\section*{Rittner's model: dipole moment and energy of two polarisable ions}

The model describes an ionic diatomic molecule by four premises.
\begin{enumerate}
\item A cation (index 1) of charge $+e$ and an anion (index 2) of charge $-e$, with $e>0$, lie a distance $R$ apart. The charges do not change with $R$.
\item Each ion carries at its centre an induced point dipole, equal to its polarisability times the field that the other ion produces there. The polarisabilities $\alpha_1$ and $\alpha_2$ are positive and independent of $R$. No higher multipoles are induced.
\item The ions attract each other with a dispersion energy $-C/R^6$, where $C\ge 0$.
\item The ions repel each other with an energy $A\exp(-R/\rho)$, where $A>0$ and $\rho>0$. Neither this energy nor the dispersion energy depends on the induced dipoles.
\end{enumerate}

Formulas are written in Gaussian units, so a polarisability is a volume. For numerical work, $e^2$ is 14.40~eV\,\AA, and charges $\pm e$ one \aa ngstr\"om apart have a dipole moment of 4.803~D. The zero of energy is the pair of ions at rest, unpolarised and infinitely far apart.

The $z$ axis runs from the cation at $z=0$ to the anion at $z=R$, and $p_1$, $p_2$ are the $z$ components of the induced dipoles. The molecular dipole moment $\mu$ is counted positive when it points from the anion to the cation, that is, along $-z$. Each solution stops at a question marked \emph{Predict}; answer it before reading on.

\subsection*{Problem 1. The field at each ion}

Find the field at the centre of each ion, and express $\mu$ in terms of $R$, $p_1$ and $p_2$.

\paragraph{Solution.}
A point charge $q$ at the origin produces on the axis the field $E_z=qz/|z|^3$. A point dipole $p$ at the origin, directed along $z$, has on the axis the potential $pz/|z|^3$. Minus the derivative of this potential is
\begin{equation}
E_z=\frac{2p}{|z|^3},
\label{eq:dipfield}
\end{equation}
so the axial field is parallel to the dipole on both sides of it.

\begin{quote}
\emph{Predict.} The ions have opposite charges. Do the fields that these charges produce at each other's centres point in opposite directions?
\end{quote}

They point in the same direction. The field of the cation points away from the cation, which at the anion is along $+z$. The field of the anion points towards the anion, which at the cation is again along $+z$. Both have the magnitude $e/R^2$. Adding the field (\ref{eq:dipfield}) of the other ion's dipole gives
\begin{equation}
E_1=\frac{e}{R^2}+\frac{2p_2}{R^3},\qquad
E_2=\frac{e}{R^2}+\frac{2p_1}{R^3}.
\label{eq:fields}
\end{equation}
The $z$ component of the total dipole moment is $-eR+p_1+p_2$. With the sign convention for $\mu$,
\begin{equation}
\mu=eR-(p_1+p_2).
\label{eq:mudef}
\end{equation}
Positive induced dipoles therefore reduce the moment of the two bare charges.

\subsection*{Problem 2. Self-consistent dipoles}

Solve the conditions $p_i=\alpha_iE_i$ and find $\mu(R)$.

\paragraph{Solution.}
With the fields (\ref{eq:fields}) the conditions are
\begin{equation}
\frac{p_1}{\alpha_1}-\frac{2p_2}{R^3}=\frac{e}{R^2},\qquad
\frac{p_2}{\alpha_2}-\frac{2p_1}{R^3}=\frac{e}{R^2}.
\label{eq:scf}
\end{equation}
If the terms in $R^{-3}$ are left out, each ion responds to the other's charge alone. This defines the uncoupled dipoles
\begin{equation}
p_i^{(0)}=\frac{\alpha_ie}{R^2}.
\label{eq:p0}
\end{equation}

\begin{quote}
\emph{Predict.} Does the coupling make the dipoles larger or smaller than $p_i^{(0)}$? Which ion changes by the larger factor?
\end{quote}

Solve the second of the equations (\ref{eq:scf}) for $p_2$ and insert the result in the first:
\begin{equation}
(1-x)\,p_1=\frac{\alpha_1e}{R^2}\left(1+\frac{2\alpha_2}{R^3}\right),
\qquad x=\frac{4\alpha_1\alpha_2}{R^6}.
\label{eq:x}
\end{equation}
Exchanging the indices gives the equation for $p_2$. For $x<1$ both dipoles exceed their uncoupled values, because each lies in a field of the other that is parallel to it. The factor by which $p_1$ grows is $(1+2\alpha_2/R^3)/(1-x)$, so the less polarisable ion grows by the larger factor.

The number $x$ measures the feedback. A change $\delta$ in $p_1$ changes $p_2$ by $2\alpha_2\delta/R^3$, and this in turn changes $p_1$ by $x\delta$. For $x<1$, repeated round trips sum to the geometric series $1+x+x^2+\dots=1/(1-x)$. Written out, the dipoles are
\begin{equation}
p_1=e\,\frac{R^4\alpha_1+2R\alpha_1\alpha_2}{R^6-4\alpha_1\alpha_2},\qquad
p_2=e\,\frac{R^4\alpha_2+2R\alpha_1\alpha_2}{R^6-4\alpha_1\alpha_2}.
\label{eq:p12}
\end{equation}
Inserting them in (\ref{eq:mudef}) gives Rittner's dipole moment,
\begin{equation}
\boxed{\;\mu=eR-e\,\frac{R^4(\alpha_1+\alpha_2)+4R\alpha_1\alpha_2}{R^6-4\alpha_1\alpha_2}\;}
\label{eq:mu}
\end{equation}

\subsection*{Problem 3. The energy of arbitrary dipoles}

Write the energy $U$ of the charges and dipoles for arbitrary $p_1$ and $p_2$. Show that it is stationary at the dipoles (\ref{eq:p12}), and find the distances at which the stationary point is a minimum.

\paragraph{Solution.}
The two charges contribute $-e^2/R$. A dipole in an external field has the energy $-pE_z$, so the two dipoles in the fields of the charges contribute $-e(p_1+p_2)/R^2$. The interaction of one dipole with the field (\ref{eq:dipfield}) of the other, counted once, is $-2p_1p_2/R^3$.

\begin{quote}
\emph{Predict.} These terms decrease without limit as both dipoles grow. Which contribution is still missing?
\end{quote}

It is the work needed to polarise each ion. Holding a dipole $p'$ on an ion takes the field $p'/\alpha$, so building up the dipole $p$ stores the energy
\begin{equation}
\int_0^p\frac{p'}{\alpha}\,dp'=\frac{p^2}{2\alpha}.
\end{equation}
The sum of all the contributions is
\begin{equation}
U=-\frac{e^2}{R}-\frac{e(p_1+p_2)}{R^2}-\frac{2p_1p_2}{R^3}
+\frac{p_1^2}{2\alpha_1}+\frac{p_2^2}{2\alpha_2}.
\label{eq:U}
\end{equation}
The conditions $\partial U/\partial p_1=0$ and $\partial U/\partial p_2=0$ are the two equations (\ref{eq:scf}). The self-consistent dipoles thus make $U$ stationary.

Now displace the dipoles from the values (\ref{eq:p12}) by $\delta_1$ and $\delta_2$. The linear terms vanish, and completing the square in the quadratic terms gives the change
\begin{equation}
\Delta U=\frac{1}{2\alpha_1}\left(\delta_1-\frac{2\alpha_1\delta_2}{R^3}\right)^2
+\frac{1-x}{2\alpha_2}\,\delta_2^2 .
\label{eq:square}
\end{equation}
For $x<1$ this is positive for every nonzero displacement. For $x>1$ the choice $\delta_1=2\alpha_1\delta_2/R^3$ lowers $U$ without bound, and for $x=1$ equation (\ref{eq:x}) has no solution. The dipoles are therefore stable when
\begin{equation}
R>R_c=(4\alpha_1\alpha_2)^{1/6}.
\label{eq:Rc}
\end{equation}
This inequality and the four premises are the range of validity of (\ref{eq:mu}) and of the polarisation energy found in Problem 4.

\subsection*{Problem 4. The polarisation energy}

Write the minimum of $U$ as $-e^2/R+U_{\mathrm{pol}}$. Find $U_{\mathrm{pol}}$, first in terms of $\mu$ and then in terms of the polarisabilities.

\paragraph{Solution.}
Multiply the first of the equations (\ref{eq:scf}) by $p_1$ and the second by $p_2$, and add them:
\begin{equation}
\frac{p_1^2}{\alpha_1}+\frac{p_2^2}{\alpha_2}-\frac{4p_1p_2}{R^3}
=\frac{e(p_1+p_2)}{R^2}.
\label{eq:half}
\end{equation}

\begin{quote}
\emph{Predict.} What fraction of the charge--dipole energy $-e(p_1+p_2)/R^2$ remains after the last three terms of (\ref{eq:U}) are added to it?
\end{quote}

One half remains, since those three terms add up to half the left side of (\ref{eq:half}). With (\ref{eq:mudef}),
\begin{equation}
U_{\mathrm{pol}}=-\frac{e(p_1+p_2)}{2R^2}=-\frac{e\,(eR-\mu)}{2R^2}.
\label{eq:Upolmu}
\end{equation}
Within the model, the distance and the dipole moment together fix the polarisation energy. Substituting (\ref{eq:mu}) and writing its denominator as $R^6(1-x)$ gives
\begin{equation}
U_{\mathrm{pol}}=-\frac{1}{1-x}\left[\frac{e^2(\alpha_1+\alpha_2)}{2R^4}
+\frac{2e^2\alpha_1\alpha_2}{R^7}\right].
\label{eq:Upol}
\end{equation}

\subsection*{Problem 5. Rittner's potential}

Expand $U_{\mathrm{pol}}$ in powers of $1/R$ through $R^{-7}$, find the remainder, and assemble the potential energy $V(R)$.

\paragraph{Solution.}
Since $x$ is proportional to $R^{-6}$, the first correction from the factor $1/(1-x)$ in (\ref{eq:Upol}) is $-2e^2\alpha_1\alpha_2(\alpha_1+\alpha_2)/R^{10}$. Through $R^{-7}$ the polarisation energy is therefore
\begin{equation}
U_{\mathrm{pol}}^{(0)}=-\frac{e^2(\alpha_1+\alpha_2)}{2R^4}
-\frac{2e^2\alpha_1\alpha_2}{R^7}.
\label{eq:Utrunc}
\end{equation}

\begin{quote}
\emph{Predict.} Does this truncated energy lie above or below $U_{\mathrm{pol}}$?
\end{quote}

It lies above. To see why, insert the uncoupled dipoles (\ref{eq:p0}) in (\ref{eq:U}). The charge--dipole term becomes $-e^2(\alpha_1+\alpha_2)/R^4$, the stored energy cancels half of it, and the dipole--dipole term becomes $-2e^2\alpha_1\alpha_2/R^7$. Their sum is (\ref{eq:Utrunc}). The truncated energy thus belongs to dipoles displaced from the minimum, and (\ref{eq:square}) makes it higher. Comparison with (\ref{eq:Upol}) gives the remainder,
\begin{equation}
U_{\mathrm{pol}}-U_{\mathrm{pol}}^{(0)}=x\,U_{\mathrm{pol}},
\label{eq:remainder}
\end{equation}
so the truncation omits the fraction $x$ of the polarisation energy.

By the fourth premise, dispersion and repulsion do not shift the dipoles, and their energies can be added after the minimisation. With the truncated polarisation energy the sum is Rittner's potential,
\begin{equation}
\boxed{\;V(R)=-\frac{e^2}{R}-\frac{e^2(\alpha_1+\alpha_2)}{2R^4}
-\frac{2e^2\alpha_1\alpha_2}{R^7}-\frac{C}{R^6}+Ae^{-R/\rho}\;}
\label{eq:V}
\end{equation}
In the last term $e^{-R/\rho}$ stands for $\exp(-R/\rho)$. The dipole moment (\ref{eq:mu}) contains the feedback to all orders in $x$, whereas (\ref{eq:V}) omits the remainder (\ref{eq:remainder}). In using (\ref{eq:V}) for the model's energy, here and in the problems that follow, we therefore add the premise $x\ll1$.

\subsection*{Problem 6. Fixing the repulsion}

The equilibrium distance $R_e>R_c$ and the force constant $k_e>0$ are defined by $V'(R_e)=0$ and $V''(R_e)=k_e$. Find $A$ and $\rho$ from them, treating $\alpha_1$, $\alpha_2$ and $C$ as known.

\paragraph{Solution.}
Label the magnitudes of the four attractive terms at $R_e$ by their powers of $1/R$:
\begin{equation}
u_1=\frac{e^2}{R_e},\quad
u_4=\frac{e^2(\alpha_1+\alpha_2)}{2R_e^4},\quad
u_6=\frac{C}{R_e^6},\quad
u_7=\frac{2e^2\alpha_1\alpha_2}{R_e^7}.
\label{eq:un}
\end{equation}
Each term of the attraction has the form $-u_n(R_e/R)^n$. At $R_e$ its first derivative is $nu_n/R_e$ and its second derivative is $-n(n+1)u_n/R_e^2$. Define the sums over $n=1,4,6,7$,
\begin{equation}
S_0=\sum_nu_n,\qquad S_1=\sum_nnu_n,\qquad S_2=\sum_nn(n+1)u_n,
\label{eq:S}
\end{equation}
and let $B=A\exp(-R_e/\rho)$ be the repulsive energy at $R_e$. The two conditions become
\begin{equation}
\frac{B}{\rho}=\frac{S_1}{R_e},\qquad
\frac{B}{\rho^2}=k_e+\frac{S_2}{R_e^2}.
\label{eq:cond}
\end{equation}

\begin{quote}
\emph{Predict.} The unknown $\rho$ stands in an exponent of $V$. Must it be found numerically?
\end{quote}

A closed form exists, because the exponential enters both conditions through the same factor $B$. Dividing the first condition by the second gives $\rho$, and the first then gives $B$ and $A$:
\begin{equation}
\rho=\frac{R_eS_1}{k_eR_e^2+S_2},\qquad
B=\frac{S_1^2}{k_eR_e^2+S_2},\qquad
A=B\exp(R_e/\rho).
\label{eq:fit}
\end{equation}
Both $A$ and $\rho$ are positive, as the fourth premise requires, and $k_e>0$ makes $R_e$ a local minimum of $V$. At fixed $R_e$ and fixed attraction, a larger force constant gives a shorter range $\rho$ and a smaller repulsive energy $B$.

\subsection*{Problem 7. The depth of the well}

Find the energy $D_i=-V(R_e)$ needed to separate the molecule into its ions, measured from the minimum of the potential. Show that it is positive. Then find how it responds to a change in one of the $u_n$ when $R_e$ and $k_e$ are held fixed.

\paragraph{Solution.}
At $R_e$ the attraction is $-S_0$ and the repulsion is $B$, so
\begin{equation}
D_i=S_0-\frac{S_1^2}{k_eR_e^2+S_2}.
\label{eq:D}
\end{equation}
No $u_n$ is negative, and the Cauchy--Schwarz inequality gives $S_1^2\le S_0\sum_nn^2u_n<S_0S_2$. Hence $B<S_0$ and $D_i>0$.

\begin{quote}
\emph{Predict.} If one attractive term is made stronger by a small amount, does the well become deeper by the same amount?
\end{quote}

In general it does not, because the repulsion has to be refitted to keep $R_e$ and $k_e$. The derivatives of $S_0$, $S_1$ and $S_2$ with respect to $u_n$ are $1$, $n$ and $n(n+1)$. With $s=\rho/R_e=S_1/(k_eR_e^2+S_2)$, differentiation of (\ref{eq:D}) gives the weight
\begin{equation}
w_n=\frac{\partial D_i}{\partial u_n}=1-2ns+n(n+1)s^2=(1-ns)^2+ns^2 .
\label{eq:w}
\end{equation}
The last form is positive, so the well does become deeper. The middle form shows that $w_n<1$ when $(n+1)s<2$; the refitted repulsion then cancels part of the added attraction.

\subsection*{Problem 8. The dipole moment of a model molecule}

For a model ionic molecule take the assumed values $R_e$ = 2.4~\AA{} and, at that distance, $\mu$ = 9.0~D.
(a) Find the total induced dipole and the polarisation energy.
(b) Evaluate (\ref{eq:mu}) for the assumed model polarisabilities $\alpha_1$ = 0.2~\AA$^3$ and $\alpha_2$ = 3.0~\AA$^3$.
(c) Keep $\alpha_1$ and find the $\alpha_2$ that reproduces the assumed moment.

\paragraph{Solution.}
(a) The bare charges have the moment $eR_e$ = 11.53~D, so $\mu/(eR_e)$ = 0.781. Two unpolarisable point charges would reproduce $\mu$ if each had this fraction of $e$. The present model reproduces it with whole charges, so the ratio by itself does not determine how much charge has been transferred.

By (\ref{eq:mudef}) the induced dipoles sum to 2.53~D. Express this sum as a length,
\begin{equation}
d=\frac{p_1+p_2}{e}=R_e-\frac{\mu}{e},
\label{eq:d}
\end{equation}
which is 0.526~\AA. Equation (\ref{eq:Upolmu}) then gives $U_{\mathrm{pol}}=-e^2d/(2R_e^2)$, a lowering of the energy by 0.658~eV. No value of either polarisability has entered this result.

(b) In the fraction in (\ref{eq:mu}), the product $\alpha_1\alpha_2$ raises the numerator and lowers the denominator. Hence $d>(\alpha_1+\alpha_2)/R_e^2$, and any stable pair of polarisabilities that reproduces the assumed moment obeys
\begin{equation}
\alpha_1+\alpha_2<dR_e^2 .
\label{eq:bound}
\end{equation}
The right side is 3.03~\AA$^3$.

\begin{quote}
\emph{Predict.} Will the assumed pair give a moment above or below 9.0~D?
\end{quote}

Its sum, 3.2~\AA$^3$, exceeds the bound. The induced dipoles are then too large and the moment is too small: equation (\ref{eq:mu}) gives 8.68~D.

(c) With (\ref{eq:d}), equation (\ref{eq:mu}) reads
\begin{equation}
d\,(R_e^6-4\alpha_1\alpha_2)=R_e^4(\alpha_1+\alpha_2)+4R_e\alpha_1\alpha_2 .
\end{equation}
This is linear in $\alpha_2$, with the solution
\begin{equation}
\alpha_2=\frac{R_e^4\,(dR_e^2-\alpha_1)}{R_e^4+4\alpha_1(R_e+d)} .
\label{eq:a2}
\end{equation}
For the assumed $\alpha_1$ the model value is $\alpha_2$ = 2.64~\AA$^3$. The critical distance (\ref{eq:Rc}) is then 1.13~\AA, which is less than $R_e$, so the dipoles are stable. The feedback parameter is $x$ = 0.0111.

Equation (\ref{eq:p12}) gives $p_1$ = 0.233~D on the cation and $p_2$ = 2.295~D on the anion. These exceed the uncoupled values by the factors 1.40 and 1.04. The less polarisable cation has the larger factor, as Problem 2 requires.

\subsection*{Problem 9. The potential of the model molecule}

Use $R_e$, $\alpha_1$ and the fitted $\alpha_2$ of Problem 8, together with an assumed force constant $k_e$ = 110~N/m and an assumed dispersion coefficient $C$ = 7~eV\,\AA$^6$. Find the model's $\rho$, $A$ and $D_i$. Compare $D_i$ with the value for rigid ions, defined by $\alpha_1=\alpha_2=0$ and $C=0$, at the same $R_e$ and $k_e$.

\paragraph{Solution.}
Equations (\ref{eq:un}) and (\ref{eq:S}) give the following energies, in eV.

\begin{center}
\begin{tabular}{lcccc}
\hline
Term & $n$ & $u_n$ & $nu_n$ & $n(n+1)u_n$ \\
\hline
charge--charge & 1 & 6.000 & 6.000 & 12.000 \\
charge--induced dipole & 4 & 0.617 & 2.469 & 12.346 \\
dispersion & 6 & 0.037 & 0.220 & 1.538 \\
dipole--dipole & 7 & 0.033 & 0.232 & 1.860 \\
\hline
sums $S_0$, $S_1$, $S_2$ & & 6.687 & 8.921 & 27.744 \\
\hline
\end{tabular}
\end{center}

The two polarisation terms add up to $u_4+u_7$ = 0.651~eV. This falls short of the 0.658~eV of Problem 8 by 7.3~meV, which is the magnitude of the remainder (\ref{eq:remainder}).

The force constant contributes $k_eR_e^2$ = 39.55~eV. Equation (\ref{eq:fit}) then gives $\rho$ = 0.318~\AA, $B$ = 1.183~eV and $A$ = 2.23~keV, and (\ref{eq:D}) gives $D_i$ = 5.504~eV.

\begin{quote}
\emph{Predict.} Polarisation and dispersion add 0.687~eV of attraction at $R_e$. Is the well of the rigid ions shallower by this much?
\end{quote}

For rigid ions $S_0=S_1=u_1$ and $S_2=2u_1$, so that
\begin{equation}
D_i^{\mathrm{rigid}}=u_1-\frac{u_1^2}{k_eR_e^2+2u_1},
\end{equation}
which is 5.301~eV. The two depths differ by 0.203~eV, less than a third of the added attraction. The rest is cancelled by the repulsion, which rises from 0.698~eV for rigid ions to 1.183~eV for polarisable ions.

Why must the repulsion rise? The figure shows $V(R)$ for rigid and for polarisable ions, both fitted to $R_e$ = 2.4~\AA{} and $k_e$ = 110~N/m, and a third curve that adds polarisation and dispersion but keeps the repulsion of the rigid ions. This curve lies the full 0.687~eV below the rigid-ion curve at $R_e$, but its minimum has moved inwards; the stronger repulsion that returns the minimum to $R_e$ leaves a well only 0.203~eV deeper than that of the rigid ions.

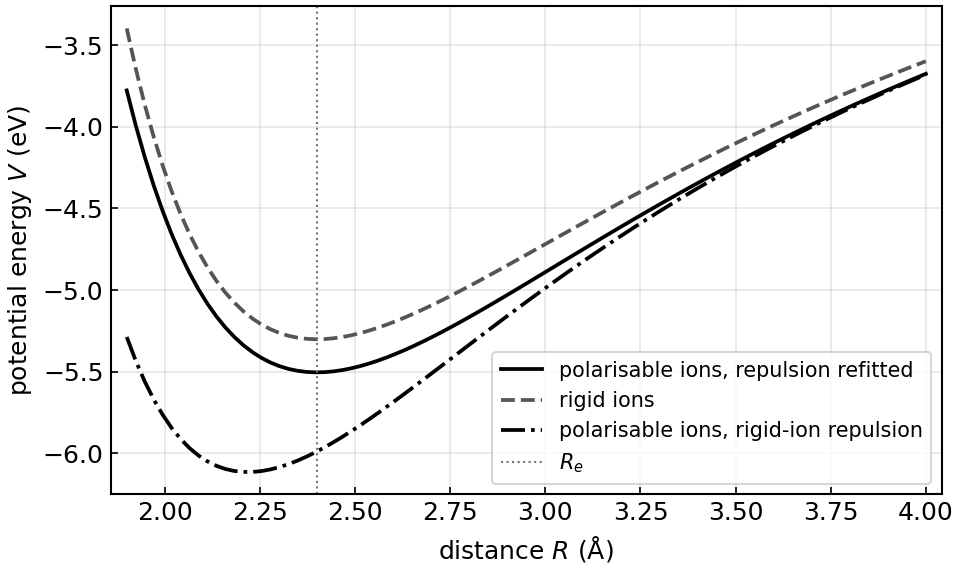

The weights (\ref{eq:w}) show the same cancellation for small changes. With $s$ = 0.133 they are $w_4$ = 0.291, $w_6$ = 0.147 and $w_7$ = 0.128. Removing the dispersion term of 36.6~meV and refitting the repulsion should therefore lower $D_i$ by about $w_6u_6$ = 5.4~meV. Evaluating (\ref{eq:D}) with $C=0$ gives a lowering of 5.4~meV.

With the assumed $R_e$, $\mu$, $\alpha_1$, $k_e$ and $C$, the model molecule thus has its minimum at 2.4~\AA, 5.50~eV below the separated ions. Its induced dipoles reduce the moment of the bare charges from 11.5~D to the assumed 9.0~D.